# The fluidicity equation, solved backwards from the spectrum of a melt

## The statement

The two-phase thermodynamic model splits the vibrational density of states $S(\nu)$ of a liquid of $N$ atoms into a gas part and a solid remainder:

$$S=S_g+S_s,\qquad S_g(\nu)=\frac{s_0}{1+\left(\dfrac{\pi s_0\nu}{6fN}\right)^2},\qquad s_0=S(0)=\frac{12mND}{kT}.\tag{1}$$

Here $\nu$ is the ordinary frequency, $m$ the atomic mass, $D$ the self-diffusion coefficient, $T$ the temperature and $k$ Boltzmann's constant. The fluidicity $f$, with $0<f\le1$, is the share of the $3N$ degrees of freedom given to the gas. It solves

$$2\Delta^{-9/2}f^{15/2}-6\Delta^{-3}f^5-\Delta^{-3/2}f^{7/2}+6\Delta^{-3/2}f^{5/2}+2f-2=0,\tag{2}$$

where, for number density $\rho$, the dimensionless diffusivity is

$$\Delta=\frac{2s_0}{9N}\left(\frac{\pi kT}{m}\right)^{1/2}\rho^{1/3}\left(\frac6\pi\right)^{2/3}.\tag{3}$$

The comments below take a classical, isotropic, one-component liquid in equilibrium, with $N$ large and an integrable velocity autocorrelation that gives $D>0$. Further premises are stated where they enter.

## The data

The following values are made for the exercise and rounded like the output of a molecular dynamics run. They describe a model silicon melt, and the results belong to that model.

The atomic mass is 28.085 amu. The temperature is 1800 ± 15 K and the number density is 54.0 ± 0.4 nm⁻³, where ± marks a standard error. Six independent blocks of the run give the intercept per atom, $q=s_0/N$:

| Block | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $q$ (ps) | 0.43 | 0.47 | 0.44 | 0.48 | 0.45 | 0.43 |

Five further points of the spectrum each have a relative standard error of 5 %:

| $\nu$ (THz) | 4.0 | 8.0 | 12 | 16 | 20 |
|---|---|---|---|---|---|
| $S/N$ (ps) | 0.28 | 0.16 | 0.070 | 0.013 | 0.0020 |

All errors are taken as independent, and the mass as free of error. The unknowns are $D$, the fluidicity $f$, and the packing fraction $y$, sphere diameter $\sigma$ and velocity relaxation time $\tau$ of the gas. Each is to be found with its standard error, and the sign of the remainder $S_s$ is to be checked.

## Comments on the equation

**1. On the factor 12.** Let $\psi(t)$ be the velocity autocorrelation $\langle\mathbf v(0)\cdot\mathbf v(t)\rangle$ of an atom divided by its equipartition value $3kT/m$ at $t=0$. The spectrum is defined for $\nu\ge0$ by the cosine pair

$$S(\nu)=12N\int_0^\infty\psi(t)\cos(2\pi\nu t)\,dt,\qquad \psi(t)=\frac1{3N}\int_0^\infty S(\nu)\cos(2\pi\nu t)\,d\nu.\tag{4}$$

The 12 is the product of three Cartesian directions and the factor 4 of cosine inversion in ordinary frequency. At $t=0$ the second formula says that $S$ has area $3N$. The Green–Kubo relation reads $D=(kT/m)\int_0^\infty\psi\,dt$, so the first formula at $\nu=0$ gives $s_0=12mND/kT$.

**2. On the width of the Lorentzian.** The gas is taken to be $fN$ hard spheres of mass $m$ at temperature $T$, spread over the whole volume, so that its density is $f\rho$. Its normalised autocorrelation is taken to be $e^{-t/\tau}$. Formula (4), written for $fN$ particles, gives

$$S_g(\nu)=\frac{12fN\tau}{1+(2\pi\nu\tau)^2}.$$

The solid is defined as the part that does not diffuse, $S_s(0)=0$. The gas must then carry the whole intercept, which fixes its relaxation time and its own diffusion coefficient:

$$\tau=\frac{s_0}{12fN},\qquad D_g=\frac{kT\tau}{m}=\frac Df.\tag{5}$$

Inserting this $\tau$ gives the Lorentzian of (1). Its height is $s_0$ and its area is $3fN$ for any $f$, so the intercept and the total area leave $f$ undetermined.

**3. On the two premises that fix $f$.** In the first Sonine approximation of kinetic theory, a dilute gas of hard spheres at density $n$ has the diffusion coefficient

$$D_0(n)=\frac{3}{8n\sigma^2}\left(\frac{kT}{\pi m}\right)^{1/2}.$$

This brings in the diameter as a second unknown, so two conditions are needed. The first defines the fluidicity as the ratio of the actual diffusion coefficient to the dilute value at the full density. The second requires the gas to obey Enskog's theory at its own density:

$$f=\frac{D}{D_0(\rho)},\qquad D_g=\frac{D_0(f\rho)}{g(y)},\qquad y=\frac\pi6f\rho\sigma^3.\tag{6}$$

Here $g(y)$ is the pair distribution function of the gas at contact. By (5), the first condition says $D_g=D_0(\rho)$. Since $D_0\propto1/n$, the second says $D_g=D_0(\rho)/[f\,g(y)]$. Equating them leaves

$$f\,g(y)=1.\tag{7}$$

Thinning the gas by the factor $f$ is thus balanced by the Enskog enhancement $g$ of its collision rate.

**4. On the contact value.** The gas is taken to follow the Carnahan–Starling equation of state, and the virial theorem for hard spheres relates its compressibility factor $Z$ to $g$:

$$Z=\frac{1+y+y^2-y^3}{(1-y)^3}=1+4y\,g(y).$$

Subtracting 1 leaves the numerator $4y-2y^2$, so $g=(1-y/2)/(1-y)^3$. Condition (7) becomes

$$f=\frac{2(1-y)^3}{2-y}.\tag{8}$$

**5. On where the diameter goes.** Written out, the first condition of (6) is $f=\frac83D\rho\sigma^2(\pi m/kT)^{1/2}$. Define $y_0=\pi\rho\sigma^3/6=y/f$, so that $\rho\sigma^2=\rho^{1/3}(6y_0/\pi)^{2/3}$. Then

$$f=\Delta\,y_0^{2/3},\qquad \Delta=\frac83D\left(\frac{\pi m}{kT}\right)^{1/2}\rho^{1/3}\left(\frac6\pi\right)^{2/3}.\tag{9}$$

Substituting $D=kTs_0/(12mN)$ turns this $\Delta$ into (3), because $\frac83\cdot\frac1{12}=\frac29$. Solving (9) for $y_0$ gives

$$y_0=\Delta^{-3/2}f^{3/2},\qquad y=\Delta^{-3/2}f^{5/2},\qquad \sigma=\left(\frac{6}{\pi\rho}\right)^{1/3}\left(\frac f\Delta\right)^{1/2}.\tag{10}$$

Clearing the denominator in (8) produces

$$P\equiv f(2-y)-2(1-y)^3=2y^3-6y^2-fy+6y+2f-2=0.$$

With $y$ from (10), these six terms are, in order, the six terms of (2).

**6. On which root to take.** Clearing the denominator adds no root with $y\ge1$ and $0<f\le1$. For $1\le y\le2$, both $f(2-y)$ and $-2(1-y)^3$ are non-negative and they do not vanish together. For $y>2$ one has $2(y-1)^3>y-2\ge f(y-2)$. In both ranges $P>0$.

For $0<y<1$, equations (8) and (10) give the solution in parametric form:

$$f(y)=\frac{2(1-y)^3}{2-y},\qquad \Delta(y)=f(y)^{5/3}\,y^{-2/3}.\tag{11}$$

Their logarithmic slopes are

$$\frac{d\ln f}{d\ln y}=-L,\qquad \frac{d\ln\Delta}{d\ln y}=-\frac{5L+2}{3},\qquad L=\frac{y(5-2y)}{(1-y)(2-y)}>0.\tag{12}$$

Hence $\Delta(y)$ falls monotonically, from infinity at $y\to0$ to zero at $y\to1$. Each $\Delta>0$ therefore has one root $f$ in the allowed interval, and bisection in $y$ finds it.

At large $\Delta$, the expansion $f=1-\frac52y+\dots$ with $y\simeq\Delta^{-3/2}$ gives $f\simeq1-\frac52\Delta^{-3/2}$. At small $\Delta$, the relation $f=\Delta^{3/5}y^{2/5}$ with $y\to1$ gives $f\simeq\Delta^{3/5}$.

**7. On the two packing fractions.** The quantity $y$ counts the volume of the $fN$ gas spheres and is the argument of the contact value. The quantity $y_0$ gives a sphere to each of the $N$ atoms. By (7), $y_0=y\,g(y)$, which grows without bound as $y\to1$. It reaches 1 where $f=y$, and by (9) this happens at $\Delta$ = 0.343. Below that value $y_0$ exceeds 1, although the gas itself still has $y<1$.

The premise of a hard-sphere gas does restrict $y$, since equal spheres cannot fill more than $\pi/\sqrt{18}$ of space. Through (11), this requires $\Delta$ to be at least 0.0031.

## Comments on the inversion

**8. On the order of the steps.** The six blocks $q_i$ have the mean $q$ = 0.450 ps. Its standard error, the square root of $\sum_i(q_i-q)^2/(6\cdot5)$, is 0.0086 ps. With this intercept, the trapezoidal rule over the tabulated spectrum gives an area per atom of 3.00, which agrees with the normalisation (4) to within one per cent.

Equation (1) gives $D$ = 20.0 nm²/ns, and (3) gives $\Delta$ = 0.753, above the limit of comment 7. Solving (11) gives $y$ = 0.249 and $f$ = 0.484. Of the three degrees of freedom per atom, 1.45 go to the gas and 1.55 to the solid.

Equation (10) then gives $\sigma$ = 0.263 nm and $y_0$ = 0.515. Equation (5) gives $\tau$ = 77.5 fs, so the Lorentzian falls to half its height at $1/(2\pi\tau)$ = 2.05 THz.

Putting $f$ and $\sigma$ back into the Enskog formula of (6) returns $fD_g$ = 20.0 nm²/ns. Two conditions were solved for two unknowns, so this agreement checks the arithmetic and leaves no residual with which to test the premises.

**9. On the slope that carries the errors.** Dividing the two slopes in (12) gives

$$a\equiv\frac{d\ln f}{d\ln\Delta}=\frac{3L}{5L+2},\qquad 0<a<\frac35.\tag{13}$$

The bounds follow from $L>0$, and they show that a relative error in $\Delta$ is reduced on its way into $f$. At the inferred state, $L$ = 0.853 and $a$ = 0.408.

For small changes of the data, (3) gives

$$\delta\ln\Delta=\delta\ln q+\tfrac12\,\delta\ln T+\tfrac13\,\delta\ln\rho.$$

Differentiating (10) and (5), with $\delta\ln f=a\,\delta\ln\Delta$, gives

$$\delta\ln y=-c\,\delta\ln\Delta,\qquad c=\frac{3-5a}{2},$$

$$\delta\ln\sigma=-\frac{1-a}{2}\,\delta\ln\Delta-\tfrac13\,\delta\ln\rho,\qquad \delta\ln\tau=\delta\ln q-a\,\delta\ln\Delta.$$

The density enters $\sigma$ twice, and the intercept enters $\tau$ twice. These contributions have to be added before anything is squared. Each result $X$ then takes the form $\delta\ln X=p_q\,\delta\ln q+p_T\,\delta\ln T+p_\rho\,\delta\ln\rho$:

| $X$ | $p_q$ | $p_T$ | $p_\rho$ |
|---|---|---|---|
| $D$ | $1$ | $1$ | $0$ |
| $\Delta$ | $1$ | $1/2$ | $1/3$ |
| $f$ | $a$ | $a/2$ | $a/3$ |
| $y$ | $-c$ | $-c/2$ | $-c/3$ |
| $\sigma$ | $-(1-a)/2$ | $-(1-a)/4$ | $-(3-a)/6$ |
| $\tau$ | $1-a$ | $-a/2$ | $-a/3$ |

**10. On the error bars.** Write $u_X$ for the relative standard error of $X$. When $\delta\ln X$ is squared and averaged, independence removes the cross terms, so to first order

$$u_X^2=p_q^2u_q^2+p_T^2u_T^2+p_\rho^2u_\rho^2.\tag{14}$$

The data have $u_q$ = 1.9 %, $u_T$ = 0.83 % and $u_\rho$ = 0.74 %. The inferred parameters are:

| Parameter | Value | Standard error | $u_X$ (%) |
|---|---|---|---|
| $D$ (nm²/ns) | 20.0 | 0.4 | 2.1 |
| $\Delta$ | 0.753 | 0.015 | 2.0 |
| $f$ | 0.484 | 0.004 | 0.80 |
| $y$ | 0.249 | 0.002 | 0.94 |
| $\sigma$ (nm) | 0.2631 | 0.0017 | 0.66 |
| $\tau$ (fs) | 77.5 | 0.9 | 1.1 |

The intercept supplies 94 % of the variance of $f$. If further blocks removed its error while $u_T$ and $u_\rho$ stayed fixed, $u_f$ would fall to 0.20 %. These errors are conditional on the premises of comments 2 to 4.

**11. On reusing the results.** The parameters come from shared data and are correlated. Both $f$ and $y$ are functions of the single number $\Delta$, with slopes of opposite sign, so their first-order correlation coefficient is $-1$. Multiplying the expressions for $\delta\ln f$ and $\delta\ln\sigma$ and averaging gives

$$\operatorname{cov}(\ln f,\ln\sigma)=-a\left[\frac{1-a}{2}\,u_\Delta^2+\frac{u_\rho^2}{9}\right],$$

which corresponds to a correlation coefficient of −0.93. Recomputing $y=\pi f\rho\sigma^3/6$ as if its factors were independent would give $(u_f^2+u_\rho^2+9u_\sigma^2)^{1/2}$ = 2.3 %, more than twice the correct $u_y$. Including the three covariances among $f$, $\rho$ and $\sigma$ restores the tabulated value.

The same care reconciles (3), where $\Delta\propto T^{1/2}$ at fixed $q$, with (9), where $\Delta\propto T^{-1/2}$ at fixed $D$. Here $D$ was computed from $q$ and $T$, so $u_D^2=u_q^2+u_T^2$ and $\operatorname{cov}(\ln D,\ln T)=u_T^2$. Form (9) then gives

$$u_\Delta^2=u_D^2+\tfrac14u_T^2-u_T^2+\tfrac19u_\rho^2=u_q^2+\tfrac14u_T^2+\tfrac19u_\rho^2,$$

in agreement with (14).

**12. On errors that are not small.** An offset shared by all six blocks does not show in their scatter. Suppose the true intercept is larger by a factor $\lambda>1$ at fixed $T$ and $\rho$, so that $\Delta$ becomes $\lambda\Delta$. The bounds (13) hold along the whole curve and can be integrated over $\ln\Delta$. The corrected values $f'$ and $\sigma'$ therefore obey, for any such $\lambda$,

$$1<\frac{f'}{f}<\lambda^{3/5},\qquad \lambda^{-1/2}<\frac{\sigma'}{\sigma}<\lambda^{-1/5}.$$

For an assumed $\lambda$ = 1.1, solving (11) again gives $f'/f$ = 1.0393, against the local estimate $\lambda^a$ = 1.0397 and the upper bound 1.0589. The diameter changes by the factor 0.972. The shift of $f$ amounts to 4.9 of the standard errors found in comment 10.

**13. On the sign of the remainder.** The five points at nonzero frequency played no part in fixing $f$. Subtracting the inferred Lorentzian from them gives:

| $\nu$ (THz) | $S_g/N$ (ps) | $S_s/N$ (ps) |
|---|---|---|
| 4.0 | 0.094 | 0.19 |
| 8.0 | 0.028 | 0.13 |
| 12 | 0.013 | 0.057 |
| 16 | 0.0073 | 0.0057 |
| 20 | 0.0047 | −0.0027 |

The last remainder is negative. To find its error, put $w=1-S_g/s_0$ and differentiate $S_g/N=q/[1+(2\pi\nu\tau)^2]$:

$$\delta\ln\frac{S_g}{N}=\delta\ln q-2w\,\delta\ln\tau=[1-2w(1-a)]\,\delta\ln q+wa\,\delta\ln T+\tfrac23wa\,\delta\ln\rho.$$

At the last point, (14) gives $S_g/N$ a relative error of 0.51 %. Adding its absolute error in quadrature to that of the datum gives 1.0 × 10⁻⁴ ps for the remainder, which thus lies more than three standard errors below zero.

Where does the gas part exceed the whole spectrum? The plot compares the data $S/N$, on a logarithmic scale, with the Lorentzian $S_g/N$ for $q$ = 0.450 ps and $\tau$ = 77.5 fs, so the remainder $S_s$ is positive wherever a point lies above the curve. The two agree at $\nu=0$ by construction, but the tail of the Lorentzian falls only as $\nu^{-2}$, and the data drop below it between 16 and 20 THz.

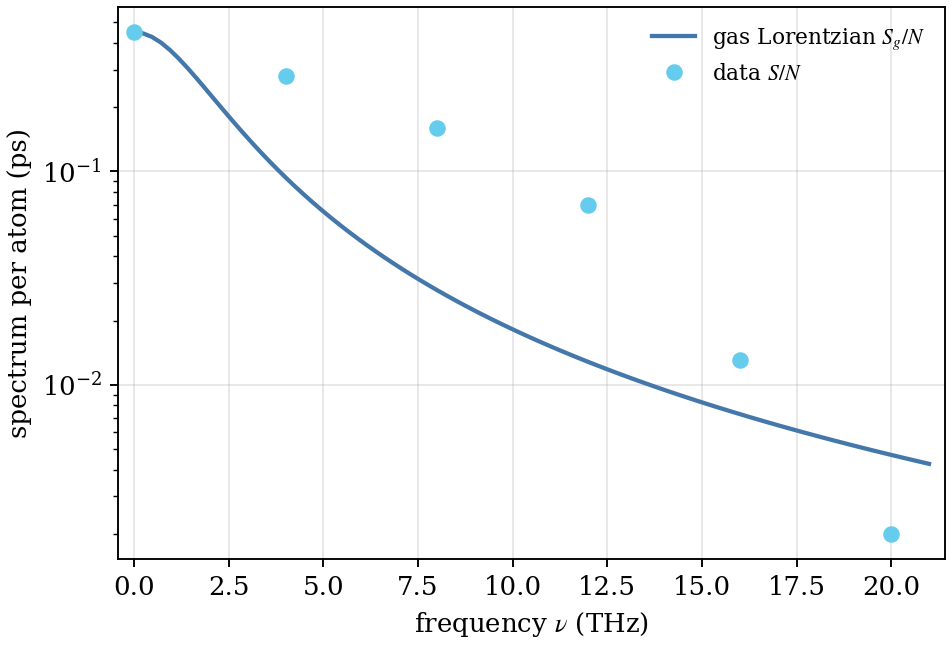

A negative remainder follows from the form of (1) whenever the force $\mathbf F$ on an atom has a finite mean square. Stationarity gives $\psi''(0)=-\langle|\mathbf F|^2\rangle/(3mkT)$, and differentiating the second formula of (4) twice gives

$$\int_0^\infty(2\pi\nu)^2S(\nu)\,d\nu=-3N\psi''(0)=\frac{N\langle|\mathbf F|^2\rangle}{mkT}.$$

This moment is finite. For the Lorentzian, $(2\pi\nu)^2S_g$ tends to the positive constant $s_0/\tau^2$, so its moment diverges for every $f>0$. The moment of $S_s=S-S_g$ then diverges to $-\infty$, and $S_s$ must be negative somewhere above any chosen frequency. No other choice of $f>0$ removes this: the solid remainder is a signed function with $S_s(0)=0$ and area $3(1-f)N$, here 1.549 ± 0.012 per atom.